# Wafer bending stiffness and the carrier-film pressure error

**Problem.** A face-down silicon wafer lies between a level rigid carrier with a porous film and a pad on a rigid platen. The film and pad stiffnesses per unit area are $k_f$ and $k_p$. The wafer thickness departs from its mean by $\delta\cos qx$, with $q=2\pi/\lambda$. For long wavelengths the polishing pressure changes by

$$\Delta p_0=k_s\,\delta,\qquad k_s=\frac{k_fk_p}{k_f+k_p}.$$

Find where the long-wavelength assumption enters, derive the first correction, and evaluate it for a 300 mm wafer with 1 µm peak-to-valley thickness variation.

## Solution

**Premises.** Film and pad respond linearly and locally, keep contact, and transmit only normal pressure changes. The wafer is a thin plate without edges, in small cylindrical bending. The carrier load is fixed, so the mean pressure is unchanged. The symbols $\delta$, $w$ and $\Delta p$ denote coefficients of $\cos qx$. By linearity, the same relations hold between peak-to-valley values.

### (a) Where the assumption enters

In the unstressed wafer, let the back face rise by $s\delta$ towards the carrier and the front face protrude by $(1-s)\delta$ towards the pad, with $0\le s\le1$. Let $w$ be the additional upward deflection due to bending. The extra compressions are

$$u_f=s\delta+w,\qquad u_p=(1-s)\delta-w .$$

Their sum is $\delta$, because carrier and platen are rigid. The pad pushes up and the film pushes down, so plate equilibrium with bending stiffness $D$ reads

$$Bw=k_pu_p-k_fu_f,\qquad B=Dq^4,$$

where $q^4$ comes from the fourth derivative of $\cos qx$.

The long-wavelength assumption sets $B=0$. The two pressure changes are then equal, $k_fu_f=k_pu_p$, and with $u_f+u_p=\delta$ this gives $\Delta p_0=k_s\delta$. If $k_f\ll k_p$, then $k_s\to k_f$; if $k_p\ll k_f$, then $k_s\to k_p$. In these limits the softer layer sets the error.

### (b) Bending stiffness retained

Solving the equilibrium equation gives

$$w=\frac{(1-s)k_p-sk_f}{k_f+k_p+B}\,\delta .$$

The polishing pressure change is $\Delta p=k_pu_p$, hence

$$\Delta p=k_p\delta\,\frac{k_f+(1-s)B}{k_f+k_p+B}.$$

Division by $\Delta p_0$ yields

$$\frac{\Delta p}{\Delta p_0}-1=\frac{\varepsilon_1}{1+B/(k_f+k_p)},\qquad
\boxed{\varepsilon_1=Dq^4\left[\frac{1-s}{k_f}-\frac{1}{k_f+k_p}\right]}$$

Here $\varepsilon_1$ is the first correction in $B$, and it scales as $\lambda^{-4}$. Its sign depends on the unstressed shape:

- Flat back face, $s=0$: $\varepsilon_1=+Bk_p/[k_f(k_f+k_p)]$, and the pressure error grows.
- Flat front face, $s=1$: $\varepsilon_1=-B/(k_f+k_p)$, and the pressure error shrinks.
- At $s=k_p/(k_f+k_p)$, $w=0$ and the correction vanishes.

For $B\to\infty$, $\Delta p\to(1-s)k_p\delta$. The film stiffness has dropped out, so a soft film no longer limits the error.

### (c) Stiffness of the silicon plate

Take a (001) wafer bent along [100]. The strain along [010] is zero and the stress normal to the plate is zero. The latter condition gives $\epsilon_{zz}=-(C_{12}/C_{11})\epsilon_{xx}$, so

$$\sigma_{xx}=\left(C_{11}-\frac{C_{12}^2}{C_{11}}\right)\epsilon_{xx},\qquad
D=\left(C_{11}-\frac{C_{12}^2}{C_{11}}\right)\frac{h^3}{12}.$$

The factor $h^3/12$ is the integral of $z^2$ through the thickness $h$. With $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018) and a given thickness of 775 µm, $D=$ 5.47 N m.

### (d) Size of the correction

Assume $k_f=$ 2 MPa/mm and $k_p=$ 8 MPa/mm for the model layers. Then $k_s=$ 1.60 MPa/mm, and the uncorrected peak-to-valley pressure error is 1.60 kPa.

For one thickness period across the wafer diameter, $\lambda=$ 300 mm and $B=$ 0.00105 MPa/mm. The first correction to the pressure error is 0.673 Pa for a flat back face and −0.168 Pa for a flat front face. Both are below one thousandth of the uncorrected error.

Two shorter wavelengths show the growth. Entries are percentages of $\Delta p_0$; "full" denotes the result of part (b) before expansion in $B$.

| $\lambda$ (mm) | $s=0$, first | $s=0$, full | $s=1$, first | $s=1$, full |
|---|---|---|---|---|
| 300 | 0.0421 | 0.0421 | −0.0105 | −0.0105 |
| 100 | 3.41 | 3.38 | −0.852 | −0.845 |
| 50 | 54.5 | 48.0 | −13.6 | −12.0 |

A straight free edge would add solutions of $Dw''''+(k_f+k_p)w=0$. These decay inward as $e^{-x/\ell}$ times a sine or cosine of $x/\ell$, with $\ell=[4D/(k_f+k_p)]^{1/4}=$ 6.84 mm. The tabulated values therefore describe the interior, at distances from the edge much larger than $\ell$.

The first correction is compared with the full result for a flat back face ($s=0$) and a flat front face ($s=1$), as a function of $\lambda$ at fixed $k_f=$ 2 MPa/mm, $k_p=$ 8 MPa/mm and $h=$ 775 µm. The two nearly coincide at the long-wavelength end, while towards short wavelengths the first correction increasingly overestimates the size of the change for both shapes.

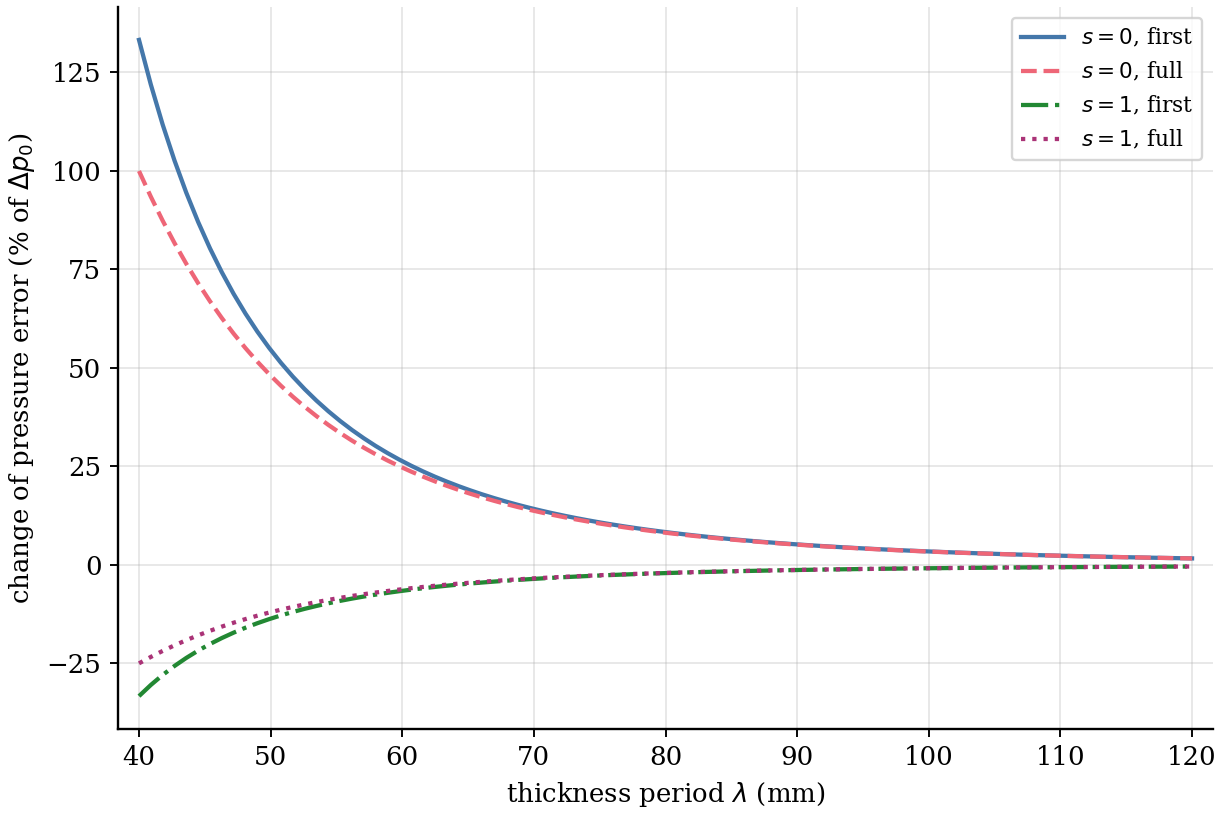

**Answer.** The long-wavelength assumption is the neglect of $Dq^4$. In this model, for a thickness period equal to the wafer diameter, restoring it changes the pressure error by −0.0105 % to 0.0421 %, depending on the unstressed wafer shape.